Appendix: Harmonic content of a vibrating Kelvin probe

Conventions. A flat probe of area A vibrates above an oxide of thickness t and relative permittivity κ on a substrate. The gap, of permittivity ε₀, is d(t′) = d₀ + a cos ωt′ at time t′, with 0 < a < d₀ and ω > 0. The fields are quasi-static, uniform and normal to the surfaces. Probe and substrate are modelled as ideal conductors with fixed work functions, and the oxide as a linear dielectric without leakage. A fixed charge σ per area lies on the outer oxide surface.

The bias V is the voltage of the probe relative to the substrate. The amplifier has zero input impedance, so V stays constant during the vibration. The current i is positive when it flows into the probe. The elementary charge is e > 0. An amplitude Iₙ is the non-negative peak value of the current component at angular frequency nω, n = 1, 2, 3, …

Problem 1. Capacitance and balance of the stack

Find the probe charge q as a function of V and d. Bring the capacitance to the form C = C₀/(1 + m cos ωt′), and find the bias at which q vanishes.

Solution. Let σₚ be the probe charge per area. By Gauss's law the displacement directed from probe to substrate is σₚ in the gap and σₚ + σ in the oxide. The potential drop carried by these fields is therefore

U = σₚ d/ε₀ + (σₚ + σ) t/(κε₀).

Let Φₚ be the work function of the probe and Φₛ the effective work function of the substrate, which includes the dipole steps at the interfaces of the uncharged stack. A difference in work function adds to the field drop in the voltage between the two Fermi levels:

V = U + (Φₚ − Φₛ)/e.

Solving the first relation for σₚ and inserting U gives

q = Aσₚ = C (V − V_b),
C = ε₀A/(d + t/κ),
V_b = (Φₚ − Φₛ)/e + σt/(κε₀).

The charge vanishes at V = V_b, the balance bias. It does not depend on d. Write ΔV = V − V_b for the departure from balance.

With D = d₀ + t/κ, the vibrating gap gives

C = C₀/(1 + m cos ωt′), C₀ = ε₀A/D, m = a/D.

The oxide thus acts as an additional gap of width t/κ. Since 0 < a < d₀ ≤ D, the modulation depth obeys 0 < m < 1.

Problem 2. Fourier series of the capacitance

Expand 1/(1 + m cos θ) in cosines of nθ for 0 < m < 1.

Solution. Define

s = √(1 − m²), b = (1 − s)/m.

Because m² = (1 − s)(1 + s), also b = m/(1 + s), which lies between 0 and 1. Furthermore b² = (1 − s)/(1 + s), so that

1 + b² = 2/(1 + s), 1 − b² = 2s/(1 + s).

Two relations follow:

m = 2b/(1 + b²), s = (1 − b²)/(1 + b²).

Now set z = −b exp(iθ). Since |z| = b < 1, the geometric series converges, and

1 + 2 Σₙ₌₁^∞ (−b)ⁿ cos nθ = Re[(1 + z)/(1 − z)]
= (1 − |z|²)/|1 − z|²
= (1 − b²)/(1 + b² + 2b cos θ).

Dividing numerator and denominator by 1 + b² turns the last expression into s/(1 + m cos θ). Hence

1/(1 + m cos θ) = (1/s) [1 + 2 Σₙ₌₁^∞ (−b)ⁿ cos nθ].

The constant term shows that the time average of C is C₀/s, whereas C₀ is the capacitance at the mean gap.

Problem 3. Current harmonics

Find Iₙ for every n ≥ 1, and determine when a harmonic vanishes.

Solution. Both V and V_b are constant in time, so i = dq/dt′ = ΔV dC/dt′. The series of Problem 2 may be differentiated term by term, because Σ n bⁿ converges for 0 < b < 1 and bounds the differentiated series uniformly in θ. With θ = ωt′,

i = (2ωC₀ΔV/s) Σₙ₌₁^∞ (−1)ⁿ⁺¹ n bⁿ sin nωt′.

The amplitude of the nth harmonic is therefore

Iₙ = 2nωC₀ |ΔV| bⁿ/√(1 − m²).

At ΔV = 0 every Iₙ is zero. Conversely, ω, C₀ and b are positive, so the vanishing of any one harmonic requires ΔV = 0. All harmonics vanish together at balance.

The sign of ΔV survives in the phase: the fundamental varies as +sin ωt′ for ΔV > 0 and as −sin ωt′ for ΔV < 0.

Problem 4. Small modulation and the measurement of m

(a) Find Iₙ to leading order in m, with its first correction.
(b) Express m through the ratio r = I₂/I₁, measured away from balance.

Solution. (a) From b = m/(1 + s),

bⁿ/s = (m/2)ⁿ [2/(1 + s)]ⁿ/s.

At small m, s = 1 − m²/2 + O(m⁴). The factor [2/(1 + s)]ⁿ is then 1 + nm²/4 + O(m⁴), and 1/s is 1 + m²/2 + O(m⁴). Their product gives, at fixed n,

Iₙ = 2nωC₀ |ΔV| (m/2)ⁿ [1 + (n + 2)m²/4 + O(m⁴)].

The leading term for the fundamental is ωC₀ |ΔV| m. Since 0 < s < 1, both 2/(1 + s) and 1/s exceed 1, so the leading term lies below the full amplitude for every n.

(b) The full formula gives I₂/I₁ = 2b. Inserting b = r/2 into m = 2b/(1 + b²) yields

m = 4r/(4 + r²).

The bias, the area and the frequency cancel from this ratio.

Problem 5. A hafnium oxide gate stack

A model hafnium oxide layer has thickness t = 5 nm and an assumed relative permittivity κ = 20. The probe has area A = 10 mm², mean gap d₀ = 0.1 mm, vibration amplitude a = 0.01 mm and frequency ω/(2π) = 1000 Hz. The bias is first set to balance with σ = 0. It is then held fixed while positive charge of N = 10¹² elementary charges per cm² is placed on the outer oxide surface.

(a) Find m, b and C₀.
(b) Find ΔV and the bias change that restores balance.
(c) Find the first three harmonics and compare them with their leading terms.
(d) For a current resolution of 0.1 pA, find the charge density Nₙ at which each harmonic equals the resolution.

Solution. (a) The oxide adds t/κ = 0.250 nm to the effective gap. Relative to a bare substrate at the same d₀, this lowers both C₀ and m by the fraction (t/κ)/D = 2.5 × 10⁻⁶. The definitions in Problems 1 and 2 give

m = 0.100, b = 0.0501, C₀ = 0.885 pF.

(b) With σ = eN, Problem 1 shows that the balance bias rises by eNt/(κε₀). The applied bias has not moved, so

ΔV = −eNt/(κε₀) = −45.2 mV.

Balance returns when V is raised by 45.2 mV. Before that, the negative ΔV gives the fundamental the phase −sin ωt′.

(c) The full amplitudes follow from Problem 3, and the leading terms 2nωC₀ |ΔV| (m/2)ⁿ from Problem 4. The shortfall is the difference between them divided by the full amplitude.

n | Iₙ (pA) | leading term (pA) | shortfall (%)
1 | 25.4 | 25.2 | 0.751
2 | 2.54 | 2.52 | 0.999
3 | 0.191 | 0.189 | 1.25

The ratio r = I₂/I₁ = 0.100 returns m = 4r/(4 + r²) = 0.100, in agreement with part (a).

The full amplitudes rise increasingly above their leading terms as the vibration amplitude a grows, and at a given a the relative gap is widest for the third harmonic. The curves show both forms of I₁, I₂ and I₃ against a for the same stack, with d₀ = 0.1 mm, ω/(2π) = 1000 Hz and N = 10¹² cm⁻² held fixed.

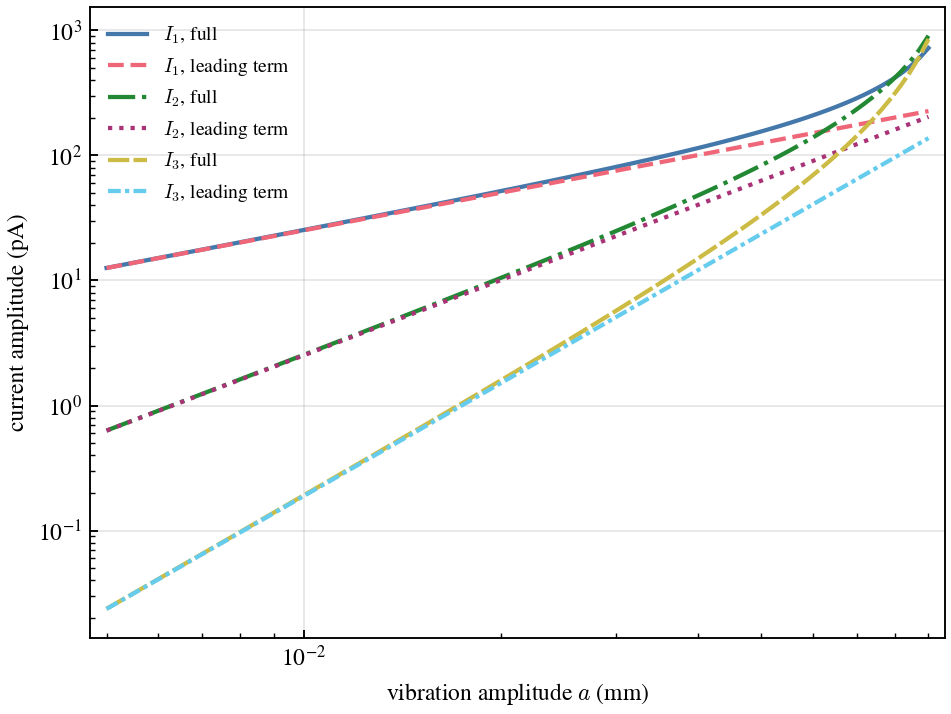

(d) At fixed bias, |ΔV| is proportional to N, and so is every Iₙ. The density at which a harmonic equals the resolution I_res is therefore Nₙ = N I_res/Iₙ:

N₁ = 3.94 × 10⁹ cm⁻²,
N₂ = 3.93 × 10¹⁰ cm⁻²,
N₃ = 5.23 × 10¹¹ cm⁻².

The fundamental detects the smallest charge of the three. Raising the bias by the amount found in part (b) brings all three harmonics to zero at once. These currents and densities belong to the model stack with the assumed κ.